## Elliptical film edge from anisotropic growth

A film that grows on a pad and never nucleates beside it can still spread past the pad. Its edge grows sideways while its top grows upward. This section derives the profile of that edge, and the cross-sectional area it adds, from the dependence of the growth per cycle on surface orientation.

### Premises and conventions

The pad is a flat strip, long in the direction normal to the cross-section. Its top is flush with the surrounding surface, so both lie in the plane $y=0$. One edge of the pad is at $x=0$; the pad occupies $x\le 0$ near it and the surround occupies $x>0$. The film grows into $y>0$.

The angle $\alpha$ is measured from the vertical to the outward normal of the film,
$$
\mathbf N(\alpha)=(\sin\alpha,\cos\alpha),\qquad 0\le\alpha\le\pi/2 .
$$
Thus $\alpha=0$ denotes a horizontal film surface and $\alpha=\pi/2$ a vertical one. The premises are as follows.

1. Growth starts on the whole pad at cycle $n=0$. The surround never nucleates film.
2. The displacement of the film surface along its normal, per cycle, depends on orientation alone:
$$
g(\alpha)=\sqrt{G_v^2\cos^2\alpha+G_l^2\sin^2\alpha},\qquad G_v,G_l>0 .
$$
Here $G_v=g(0)$ is the vertical and $G_l=g(\pi/2)$ the lateral growth per cycle. Both are lengths, since $n$ is a pure number.
3. The law also holds where the film touches the surround, over which the film edge may advance freely.
4. The cycle number $n$ is treated as continuous, with the same $g(\alpha)$ throughout.
5. The sharp starting edge is the limit of a rounded one: a film of thickness $\rho$ whose rim is a quarter-circle of radius $\rho$ centred on the pad edge, with $\rho\to0$.

Premise 5 is needed because a sharp edge has no single normal. The rounded rim contains every orientation from $0$ to $\pi/2$, and the limit keeps them all.

### Motion of a front labelled by its normal

Let $\mathbf r(\alpha,n)$ be the point of the curved front whose normal is $\mathbf N(\alpha)$. Define
$$
p(\alpha,n)=\mathbf r\cdot\mathbf N=x\sin\alpha+y\cos\alpha ,
$$
the distance from the pad edge to the tangent line with that normal. At fixed $\alpha$ the vector $\mathbf N$ does not change, so
$$
\frac{\partial p}{\partial n}=\frac{\partial\mathbf r}{\partial n}\cdot\mathbf N=g(\alpha).
$$
The last equality is the growth law: the normal component of the front's displacement per cycle is $g$. The rounded rim has $p(\alpha,0)=\rho$, and integration gives
$$
p(\alpha,n)=\rho+n\,g(\alpha).
$$

The front is recovered from $p$ as follows. Let $\mathbf T=d\mathbf N/d\alpha=(\cos\alpha,-\sin\alpha)$, a unit vector along the tangent. Differentiating $p$ with respect to $\alpha$ gives
$$
p'=\frac{\partial\mathbf r}{\partial\alpha}\cdot\mathbf N+\mathbf r\cdot\mathbf T=\mathbf r\cdot\mathbf T ,
$$
because $\partial\mathbf r/\partial\alpha$ is tangent to the front. The two components of $\mathbf r$ are therefore $p$ along $\mathbf N$ and $p'$ along $\mathbf T$:
$$
x=p\sin\alpha+p'\cos\alpha,\qquad y=p\cos\alpha-p'\sin\alpha .
$$

### The quarter-ellipse

Differentiating $g^2$ gives
$$
g\,g'=(G_l^2-G_v^2)\sin\alpha\cos\alpha .
$$
Let $\rho\to0$, so that $p=ng$. The horizontal coordinate becomes
$$
\frac{x}{n}=\frac{g^2\sin\alpha+gg'\cos\alpha}{g}
=\frac{\sin\alpha\left[G_v^2\cos^2\alpha+G_l^2\sin^2\alpha+(G_l^2-G_v^2)\cos^2\alpha\right]}{g}.
$$
The terms in $G_v^2$ cancel, and those in $G_l^2$ add to $G_l^2$. Likewise,
$$
\frac{y}{n}=\frac{g^2\cos\alpha-gg'\sin\alpha}{g}
=\frac{\cos\alpha\left[G_v^2\cos^2\alpha+G_l^2\sin^2\alpha-(G_l^2-G_v^2)\sin^2\alpha\right]}{g},
$$
where the terms in $G_l^2$ cancel. Hence
$$
x=\frac{nG_l^2\sin\alpha}{g(\alpha)},\qquad
y=\frac{nG_v^2\cos\alpha}{g(\alpha)} .
$$
Dividing by $nG_l$ and $nG_v$, squaring and adding gives
$$
\left(\frac{x}{nG_l}\right)^2+\left(\frac{y}{nG_v}\right)^2
=\frac{G_l^2\sin^2\alpha+G_v^2\cos^2\alpha}{g^2}=1 .
$$
Since $x\ge0$ and $y\ge0$, the edge profile is a quarter-ellipse centred on the pad edge.

At $\alpha=0$ it passes through $(0,nG_v)$, where it joins the flat film top over the pad with a common horizontal tangent. At $\alpha=\pi/2$ it ends at $(nG_l,0)$, where it meets the surround at a right angle. The overhang past the pad edge is therefore $nG_l$, and the height is $nG_v$.

The front must also be free of folds. Differentiating $\mathbf r=p\mathbf N+p'\mathbf T$, with $d\mathbf T/d\alpha=-\mathbf N$, gives
$$
\frac{\partial\mathbf r}{\partial\alpha}=(p+p'')\,\mathbf T .
$$
The factor $p+p''$ is the radius of curvature. For the present law,
$$
g+g''=\frac{G_v^2G_l^2}{g^3}>0 ,
$$
so the radius $\rho+n(g+g'')$ is positive for every $n\geq0$. The front starts smooth and stays smooth, which justifies following each normal separately.

### Check by the arrival cycle

The result can be verified without labelling the front by its normal. Let $N(x,y)$ be the cycle number at which the film surface reaches the point $(x,y)$. The profile just found corresponds to
$$
N(x,y)=
\begin{cases}
y/G_v, & x\le0,\\
\sqrt{x^2/G_l^2+y^2/G_v^2}, & x>0 .
\end{cases}
$$
The front after $n$ cycles is the curve $N=n$. A small normal displacement $\delta$ changes $N$ by $|\nabla N|\,\delta$, so the normal growth per cycle is $1/|\nabla N|$.

For $x>0$, the derivatives are $N_x=x/(G_l^2N)$ and $N_y=y/(G_v^2N)$. They satisfy
$$
G_l^2N_x^2+G_v^2N_y^2
=\frac{x^2/G_l^2+y^2/G_v^2}{N^2}=1 .
$$
The gradient points along the outward normal, so $\nabla N=|\nabla N|(\sin\alpha,\cos\alpha)$. Inserting this gives $|\nabla N|^2g^2(\alpha)=1$, hence $1/|\nabla N|=g(\alpha)$, as the growth law requires.

For $x\le0$, the gradient has the components $N_x=0$ and $N_y=1/G_v$, and the growth per cycle is $G_v=g(0)$. At $x=0$, $y>0$, both expressions give the same $N$ and the same gradient, so the two parts of the film join smoothly.

### Added area

The added edge area $A$ is the area of film cross-section outside the pad footprint on one side. It equals the added film volume per unit length of edge. With $x=nG_l\sin t$, the ellipse has $y=nG_v\cos t$, and
$$
A=\int_0^{nG_l}y\,dx
=G_lG_vn^2\int_0^{\pi/2}\cos^2t\,dt .
$$
The integral is $\pi/4$, so
$$
\boxed{A=\frac{\pi}{4}\,G_lG_v\,n^2\quad\text{per side}.}
$$

The growth law gives the same area through its rate of increase. An arc element of the front has length $ds=n(g+g'')\,d\alpha$ and sweeps the area $g\,ds$ per cycle. Therefore
$$
\frac{dA}{dn}=n\int_0^{\pi/2}g(g+g'')\,d\alpha
=nG_v^2G_l^2\int_0^{\pi/2}\frac{d\alpha}{G_v^2\cos^2\alpha+G_l^2\sin^2\alpha}.
$$
Substituting $u=\tan\alpha$ turns the last integral into
$$
\int_0^\infty\frac{du}{G_v^2+G_l^2u^2}=\frac{\pi}{2G_vG_l}.
$$
Thus $dA/dn=\pi G_vG_ln/2$, and integration from $A(0)=0$ recovers the boxed result.

### Why the two end rates do not fix the profile

The values $G_v$ and $G_l$ alone do not determine the edge. Consider another law with the same values at $\alpha=0$ and $\alpha=\pi/2$,
$$
g_1(\alpha)=G_v\cos\alpha+G_l\sin\alpha .
$$
The formulas for $x$ and $y$, with $\rho\to0$, now give
$$
x=n(g_1\sin\alpha+g_1'\cos\alpha)=nG_l,\qquad
y=n(g_1\cos\alpha-g_1'\sin\alpha)=nG_v .
$$
All the inclined orientations collapse to one corner. A horizontal segment at height $nG_v$ joins this corner to the film top, and a vertical segment at $x=nG_l$ joins it to the surround. These segments advance at $G_v$ and $G_l$, as their orientations require. The edge is a rectangle of area $G_lG_vn^2$. The elliptical profile, and the factor $\pi/4$ relative to this rectangle, follow from the square-root form of $g(\alpha)$.

### Consequences for a pad and for a gap

Let the pad have width $w$. Its two edges carry mirror-image quarter-ellipses, joined by a flat top of width $w$. The total film cross-section is
$$
S=wG_vn+\frac{\pi}{2}G_lG_vn^2 ,
$$
and the fraction lying outside the footprint is
$$
f=\frac{S-wG_vn}{S}=\frac{1}{1+2w/(\pi G_ln)} .
$$
This fraction increases with $n$, although no film nucleates on the surround. Perfect nucleation selectivity thus does not confine the film to the pad.

Now let an identical parallel pad face the first across a gap of width $s$. On each ellipse the overhang is largest at $y=0$, so the films first touch at the middle of the gap, on the surround. Contact occurs when $2G_ln=s$, that is, at
$$
n_c=\frac{s}{2G_l},\qquad H_c=G_vn_c=\frac{s}{2}\,\frac{G_v}{G_l}.
$$
The film height at contact depends on the gap and on the ratio of the two growth rates, but not on their common scale.

### Numerical illustration

Consider a model of directional plasma-grown TiN at flush pad edges, with $G_l/G_v=$ 0.4. The vertical growth per cycle is assumed to be 0.05 nm, so the lateral growth per cycle is 0.0200 nm. The pads are 40 nm wide, the gap between them is 30 nm, and 400 cycles are applied. The results are those of the model.

The film height and the overhang per side are
$$
H=G_vn,\qquad L=G_ln,
$$
which give $H=$ 20 nm and $L=$ 8 nm. The point of the profile where the normal is inclined at $\alpha=\pi/4$ lies 2.97 nm outside the pad edge and 18.6 nm above the surround.

The added edge area is
$$
A=\frac{\pi}{4}LH ,
$$
or 126 square nanometres per side. The full film cross-section on one pad is 1050 square nanometres, of which 23.9 % lies outside the pad footprint.

The fraction of film outside the footprint rises with the number of cycles, and at equal $n$ it is larger on a narrower pad. The curves show $f$ for pad widths of 20, 40 and 80 nm, with $G_v=$ 0.05 nm and $G_l=$ 0.02 nm held fixed. They end at the cycle number $n_c$ at which facing films touch across the gap of 30 nm.

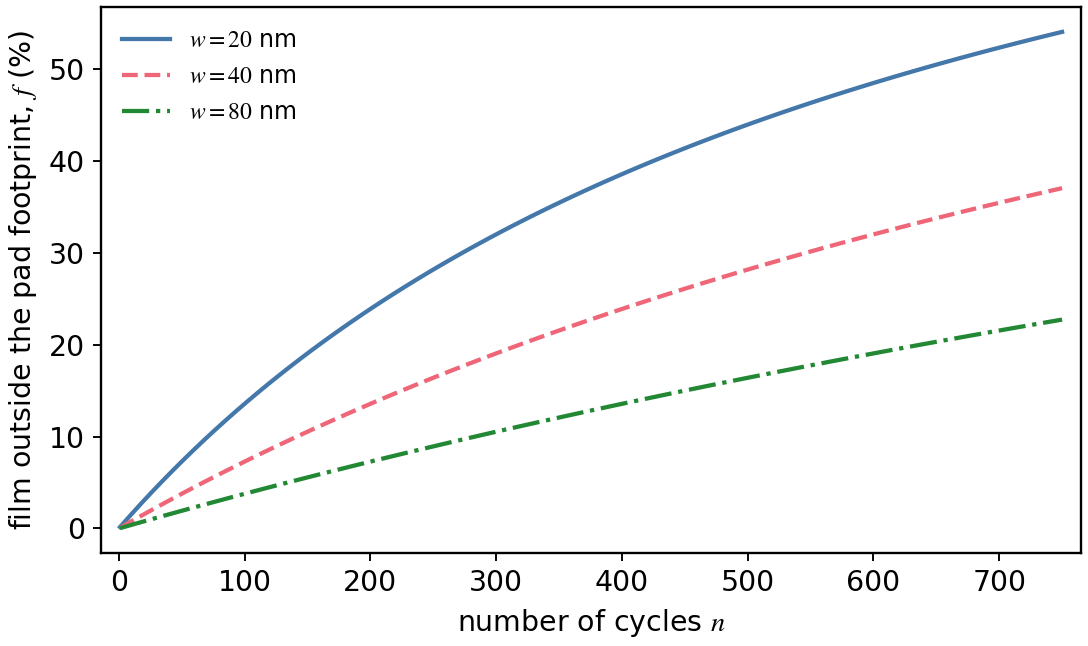

The facing films would touch after 750 cycles, at a height of 37.5 nm. The applied number of cycles is smaller, so the gap is still open at its base, with a remaining width between the two overhangs of 14 nm.